# Reflection from a linearly chirped grating

A uniform silicon grating under a linear temperature gradient meets the Bragg condition at one point along its length. This guide derives how much power the grating sends back. Stop at each **Predict** and write down your answer before reading on.

## 1. Premises and conventions

The time factor is $e^{-i\omega t}$. One forward and one backward guided mode carry power $|A|^2$ and $|B|^2$, and their fast phases are $e^{\pm i\int\beta\,dz}$. The premises are:

- The grating is lossless, and it couples these two modes alone.
- The coupling coefficient $\kappa>0$ is constant. A constant phase of $\kappa$ can be absorbed into $B$.
- The amplitudes obey first-order coupled-mode equations, and the slow change of $\beta$ causes no reflection of its own.
- The local detuning is $\delta(z)=\beta(z)-\pi/\Lambda(z)=sz$, with constant $s\neq0$.

The grating supplies the phase $\int 2\pi/\Lambda\,dz$, which leaves twice the accumulated detuning in the coupling terms:

$$\frac{dA}{dz}=i\kappa B\,e^{-2i\int_0^z\delta\,dz'},\qquad \frac{dB}{dz}=-i\kappa A\,e^{2i\int_0^z\delta\,dz'} .$$

**Predict:** which single dimensionless number can the reflectivity of an infinitely long grating depend on?

Take $s>0$ first. Then $2\int_0^z\delta\,dz'=sz^2$. With $x=\sqrt{s}\,z$ and $p=\kappa^2/s$,

$$A'=i\sqrt p\,B\,e^{-ix^2},\qquad B'=-i\sqrt p\,A\,e^{ix^2},$$

where a prime means $d/dx$. The one parameter left is $p$.

For $s<0$, put $x=\sqrt{|s|}\,z$ and $p=\kappa^2/|s|$. The pair $(A^*,-B^*)$ then obeys the same two equations. The moduli and the boundary conditions are unchanged, so the reflectivity depends on $|s|$.

## 2. Boundary conditions and power

Let the grating occupy $-X\le x\le X$. Light enters at $-X$ and none enters at $X$, so $B(X)=0$. Define

$$T=\frac{|A(X)|^2}{|A(-X)|^2},\qquad R=\frac{|B(-X)|^2}{|A(-X)|^2}.$$

**Predict:** which combination of $|A|^2$ and $|B|^2$ is conserved, the sum or the difference?

The quantities $A^*A'=i\sqrt p\,A^*B\,e^{-ix^2}$ and $B^*B'=-i\sqrt p\,AB^*e^{ix^2}$ are complex conjugates, so their real parts agree. Hence $|A|^2-|B|^2$ is constant, as it must be for opposite power flows. Equating its values at the two ends gives $R+T=1$. It is enough to find $T$.

## 3. One equation for the forward wave

Differentiate the first equation and insert the second:

$$A''=i\sqrt p\,e^{-ix^2}\left(B'-2ixB\right)=pA-2ixA',$$

$$A''+2ixA'-pA=0 .$$

Insert $A=\sum_n c_nx^n$. Equating coefficients of $x^n$ yields

$$c_{n+2}=\frac{p-2in}{(n+2)(n+1)}\,c_n .$$

**Predict:** the recursion links every second coefficient. What does this say about the symmetry of the solutions?

There is one even and one odd solution. For $n=2m$ the ratio of successive coefficients is

$$\frac{c_{2m+2}}{c_{2m}}=-i\,\frac{m+ip/4}{(m+1/2)(m+1)} .$$

This is the ratio of terms in Kummer's series $M(a;b;y)=\sum_m \frac{(a)_m}{(b)_m}\frac{y^m}{m!}$, where $(a)_m=a(a+1)\cdots(a+m-1)$ and $(a)_0=1$. The case $n=2m+1$ works the same way. With $\varepsilon=ip/4$ and $y=-ix^2$,

$$A_e=M(\varepsilon;\tfrac12;y),\qquad A_o=x\,M(\tfrac12+\varepsilon;\tfrac32;y).$$

Termwise differentiation gives

$$A_e'=px\,M(1+\varepsilon;\tfrac32;y),\qquad A_o'=M(\tfrac12+\varepsilon;\tfrac12;y).$$

The first uses $dM/dy=(a/b)\,M(a+1;b+1;y)$. The second uses $(2m+1)/(\tfrac32)_m=1/(\tfrac12)_m$.

## 4. The finite grating

Since $A'$ is proportional to $B$, the condition $B(X)=0$ means $A'(X)=0$. The combination

$$A(x)=A_o'(X)\,A_e(x)-A_e'(X)\,A_o(x)$$

satisfies it.

**Predict:** what is the modulus of $A(X)$ for this combination?

At $x=X$ the combination equals the Wronskian $W=A_eA_o'-A_e'A_o$. The differential equation gives $W'=-2ixW$, and $W(0)=1$, so $W(X)=e^{-iX^2}$ and $|A(X)|=1$.

At the input, $A_e$ keeps its sign and $A_o$ changes it. Thus $A(-X)=D$, with

$$D=A_eA_o'+A_e'A_o\Big|_{x=X},\qquad T=\frac{1}{|D|^2}.$$

This holds for any length, provided that resonance lies at the centre.

## 5. The long grating

For $y=-iX^2$ with $X\to\infty$, the standard large-argument expansion of Kummer's function has the leading terms

$$M(a;b;y)\sim\frac{\Gamma(b)}{\Gamma(b-a)}(iX^2)^{-a}+\frac{\Gamma(b)}{\Gamma(a)}\,e^{-iX^2}(-iX^2)^{a-b},$$

with principal powers.

**Predict:** which of the two terms survives in each of $A_e$, $A_o$, $A_e'$ and $A_o'$?

Count powers of $X$, remembering that $\varepsilon$ is imaginary. The first term survives in the functions, and the second in their derivatives. The discarded terms fall as $1/X$:

$$A_e\to\frac{\sqrt\pi\; i^{-\varepsilon}X^{-2\varepsilon}}{\Gamma(\frac12-\varepsilon)},\qquad
A_o\to\frac{\sqrt\pi}{2}\,\frac{i^{-1/2-\varepsilon}X^{-2\varepsilon}}{\Gamma(1-\varepsilon)},$$

$$A_e'\to\frac{p\sqrt\pi}{2}\,\frac{(-i)^{\varepsilon-1/2}X^{2\varepsilon}e^{-iX^2}}{\Gamma(1+\varepsilon)},\qquad
A_o'\to\frac{\sqrt\pi\,(-i)^{\varepsilon}X^{2\varepsilon}e^{-iX^2}}{\Gamma(\frac12+\varepsilon)} .$$

In both products of $D$ the powers $X^{\pm2\varepsilon}$ cancel. Two phase factors remain to be evaluated:

$$i^{-\varepsilon}(-i)^{\varepsilon}=e^{-i\pi\varepsilon}=e^{\pi p/4},\qquad i^{-1/2}(-i)^{-1/2}=1 .$$

The reflection formula of the gamma function supplies

$$\Gamma(\tfrac12-\varepsilon)\,\Gamma(\tfrac12+\varepsilon)=\frac{\pi}{\cosh(\pi p/4)},\qquad
\Gamma(1-\varepsilon)\,\Gamma(1+\varepsilon)=\frac{\pi p/4}{\sinh(\pi p/4)} .$$

Therefore

$$|D|\to e^{\pi p/4}\left[\cosh\frac{\pi p}{4}+\sinh\frac{\pi p}{4}\right]=e^{\pi p/2},$$

so $T\to e^{-\pi p}$. Restoring $p=\kappa^2/|s|$ gives the Landau–Zener reflectivity

$$\boxed{R=1-\exp\left(-\frac{\pi\kappa^2}{|d\delta/dz|}\right)}$$

under the premises of section 1, in the limit where the detuning runs from $-\infty$ to $\infty$ or the reverse.

## 6. Two checks and a scaling

**Weak coupling.** To first order in $\sqrt p$, hold $A=1$ in the equation for $B$. The reflected amplitude then has modulus $\sqrt p\,\left|\int_{-\infty}^{\infty}e^{ix^2}dx\right|=\sqrt{\pi p}$. Its square is $\pi p$, which equals the first term in the expansion of $1-e^{-\pi p}$.

**Local decay.** If $\delta$ is constant, the substitution $a=Ae^{i\delta z}$, $b=Be^{-i\delta z}$ gives

$$\frac{d}{dz}\begin{pmatrix}a\\b\end{pmatrix}=\begin{pmatrix}i\delta&i\kappa\\-i\kappa&-i\delta\end{pmatrix}\begin{pmatrix}a\\b\end{pmatrix}.$$

The square of this matrix is $(\kappa^2-\delta^2)$ times the identity, so the envelopes vary as $e^{\pm\sqrt{\kappa^2-\delta^2}\,z}$. They are evanescent for $|\delta|<\kappa$.

**Predict:** in the chirped grating, what is the integral of twice this local decay rate over the evanescent zone?

$$2\int_{-\kappa/|s|}^{\kappa/|s|}\sqrt{\kappa^2-s^2z^2}\,dz=\frac{\pi\kappa^2}{|s|} .$$

The long-grating transmission $e^{-\pi p}$ is the exponential of minus this integral.

**Scaling.** Halving the chirp rate at fixed $\kappa$ doubles $p$. The long-grating transmission changes from $T$ to $T^2$.

## 7. A silicon grating with a heater gradient

Let the temperature be $\vartheta(z)=\vartheta_0+gz$, with resonance at $\vartheta_0$. The effective index is $n=n_0+n_\vartheta(\vartheta-\vartheta_0)$ and $\beta=2\pi n/\lambda$, where $\lambda$ is the vacuum wavelength. The period is uniform at $\vartheta_0$, and the model lets it follow the linear expansion of bulk silicon, $\Lambda=\Lambda_0[1+\alpha_L(\vartheta-\vartheta_0)]$.

**Predict:** do the index term and the expansion term add or subtract in $\delta$ when both coefficients are positive?

Heating raises $\beta$ and lowers $\pi/\Lambda$, so they add. Resonance at $\vartheta_0$ requires $\Lambda_0=\lambda/(2n_0)$. Keeping terms linear in $\vartheta-\vartheta_0$,

$$\frac{d\delta}{dz}=\frac{2\pi}{\lambda}\left(n_\vartheta+n_0\alpha_L\right)g .$$

The inputs are:

| Quantity | Value | Status |
|---|---|---|
| Wavelength $\lambda$ | 1550 nm | given |
| Centre temperature $\vartheta_0$ | 293 K | given |
| Grating length $L$ | 4 mm | given |
| Temperature rise along $L$ | 40 K | given |
| Effective index $n_0$ | 2.4 | assumed |
| Index slope $n_\vartheta$ | 2 × 10⁻⁴ K$^{-1}$ | assumed |
| Coupling $\kappa$ | 20 cm$^{-1}$ | assumed |
| Expansion $\alpha_L$ of Si | 2.6 ppm/K | compiled value at 293 K, Kaye and Laby Online (NPL) |

The coefficients are held constant over the temperature span. The steps are then:

1. The period at the centre temperature is $\Lambda_0=$ 323 nm.
2. The gradient is $g=$ 10 K/mm.
3. The chirp rate is $d\delta/dz=$ 8.36 mm$^{-2}$.
4. The coupling parameter is $p=\kappa^2/|d\delta/dz|=$ 0.478.
5. The evanescent zone has length $2\kappa/|d\delta/dz|=$ 0.478 mm and lies inside the grating.
6. The long-grating formula gives $R=$ 0.778 and $T=$ 0.222.

**Predict:** how can the effect of the finite length be found without a new derivation?

Use $T=1/|D|^2$ from section 4. The scaled half-length is $X=\sqrt{|d\delta/dz|}\,L/2=$ 5.78, which gives $R=$ 0.785 for the finite grating. The two reflectivities differ by 0.0072. These values belong to the model with its assumed index, index slope and coupling.

How long must the grating be before the long-grating formula describes it? The plot shows $R$ for gratings shorter than the example, with resonance at the centre and with $d\delta/dz=$ 8.36 mm$^{-2}$ and $\kappa=$ 20 cm$^{-1}$ held fixed. A grating that only just covers the evanescent zone still reflects less than the formula predicts; with greater length $R$ overshoots the long-grating value and then oscillates about it with shrinking amplitude.

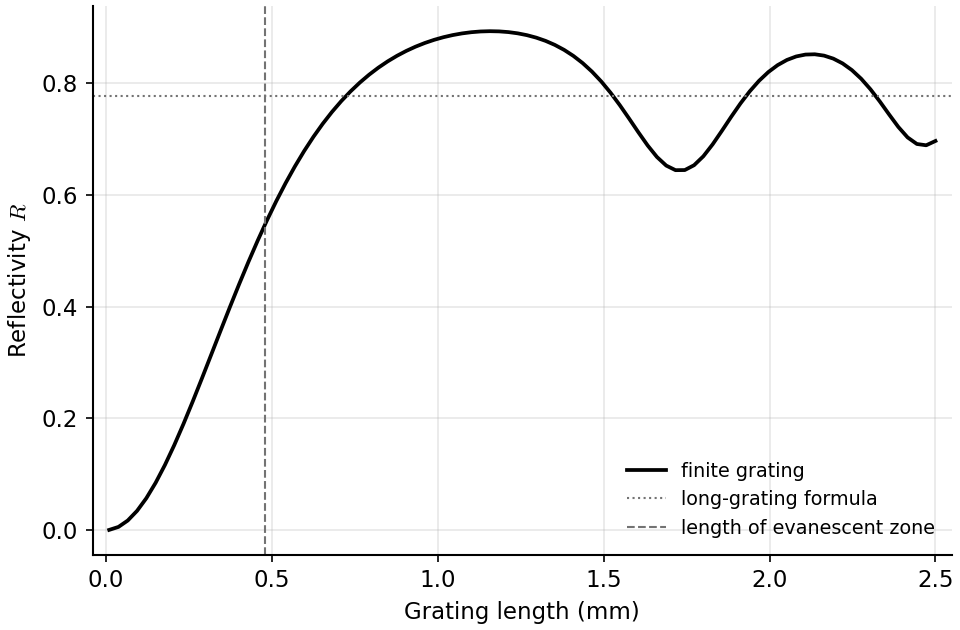

